## Mobility extraction with an exponential band tail

Consider a model n-channel amorphous silicon transistor with a grounded source, ohmic contacts without series resistance, and insulator capacitance $C_i$ per area. Let $u=V_G-V_T$, with no current for $u\le 0$. The mobility $\mu$ is averaged over all gate-induced electrons, trapped ones included. To first order in the drain voltage $V_D$,

$$I=\frac{W}{L}C_i\,\mu(u)\,u\,V_D .$$

The assumed parameters are $W/L=10$, $C_i=15$ nF/cm², $V_T=2$ V, tail temperature $T_0=360$ K, and $\mu=0.5$ cm²/(V s) at $V_G=12$ V. The device is at $T=300$ K with $V_D=0.1$ V. At $V_G=12$ V the model gives $I=75$ nA and $g_m=\partial I/\partial V_G=10.5$ nA/V.

### Wrong attempt

**This attempt is wrong.** Differentiating the current is taken to give $g_m=(W/L)C_i\mu V_D$, so the carrier mobility is reported as

$$\mu=\frac{L\,g_m}{W C_i V_D}=0.700\ \text{cm}^2/(\text{V s}).$$

### Symptom

Put back into the current equation, this mobility gives 105 nA instead of 75 nA.

### Faulty line

The expression for $g_m$ omits the derivative of $\mu$. The product rule gives

$$\frac{L\,g_m}{W C_i V_D}=\mu+u\frac{d\mu}{du}.$$

### Mended derivation

Assume a thick film, a constant band mobility, Boltzmann statistics for free electrons, and space charge supplied by the tail, with $T<T_0$. At band bending $\phi$ the trapped density varies as $e^{q\phi/k_BT_0}$. Poisson's equation, integrated from vanishing field at $\phi\to-\infty$, gives a field $\mathcal E\propto e^{q\phi/2k_BT_0}$. At the surface, where $\phi=\phi_s$, Gauss's law gives $u\propto e^{q\phi_s/2k_BT_0}$. The free sheet density is

$$\int_{-\infty}^{\phi_s}\frac{n_{\rm free}}{\mathcal E}\,d\phi\propto e^{q\phi_s(1/k_BT-1/2k_BT_0)}\propto u^{2T_0/T-1}.$$

Dividing by the induced charge, proportional to $u$, yields

$$\mu=Ku^g,\qquad g=2\left(\frac{T_0}{T}-1\right).$$

Hence $I\propto u^{g+1}$ in the linear regime, and the transconductance value is

$$\mu_{\rm lin}=\frac{L\,g_m}{W C_i V_D}=(1+g)\mu .$$

In saturation, $V_D\ge u$. For gradual-channel drift with fixed $L$, the mobility follows the local overdrive $v$, which falls from $u$ at the source to zero:

$$I_{\rm sat}=\frac{W}{L}C_iK\int_0^u v^{g+1}dv=\frac{W C_iK}{L(g+2)}u^{g+2},$$

$$\mu_{\rm sat}=\frac{2L}{WC_i}\left(\frac{d\sqrt{I_{\rm sat}}}{dV_G}\right)^2=\left(1+\frac g2\right)\mu .$$

Here $\mu$ is evaluated at the source overdrive $u$.

To find $g$, integrate the linear-regime current at fixed $V_D$:

$$H(V_G)=\frac{1}{I(V_G)}\int_{V_T}^{V_G}I(V')\,dV'=\frac{V_G-V_T}{g+2}.$$

Since $I=0$ below $V_T$, the integral can start at any lower gate voltage, so $V_T$ need not be known beforehand. The slope of $H$ gives $g$, and its zero gives $V_T$.

### Size of the error

The model curve gives $H=2.50$ V at $V_G=8$ V and $H=4.17$ V at $V_G=12$ V. The line through these points has slope 0.417, hence $g=0.400$ and $V_T=2$ V. The corrected mobility is

$$\mu=\frac{\mu_{\rm lin}}{1+g}=0.500\ \text{cm}^2/(\text{V s}).$$

Calling $\mu_{\rm lin}$ the carrier mobility overstates $\mu$ by 40 %. Doing the same with $\mu_{\rm sat}$ would overstate it by 20 %.

Temperature $T$ is varied in the plot of these two overstatements, with the tail temperature held at $T_0=360$ K. Both errors shrink as $T$ rises toward $T_0$, and the linear-regime error is twice the saturation error throughout.

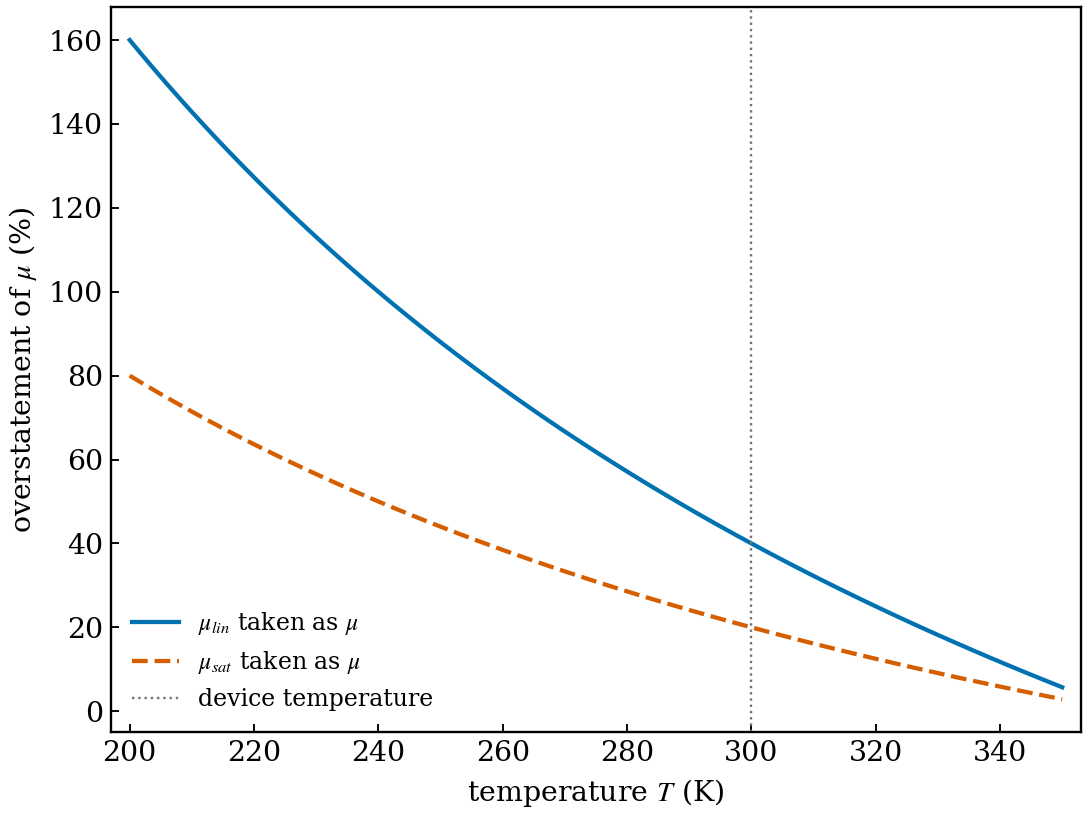

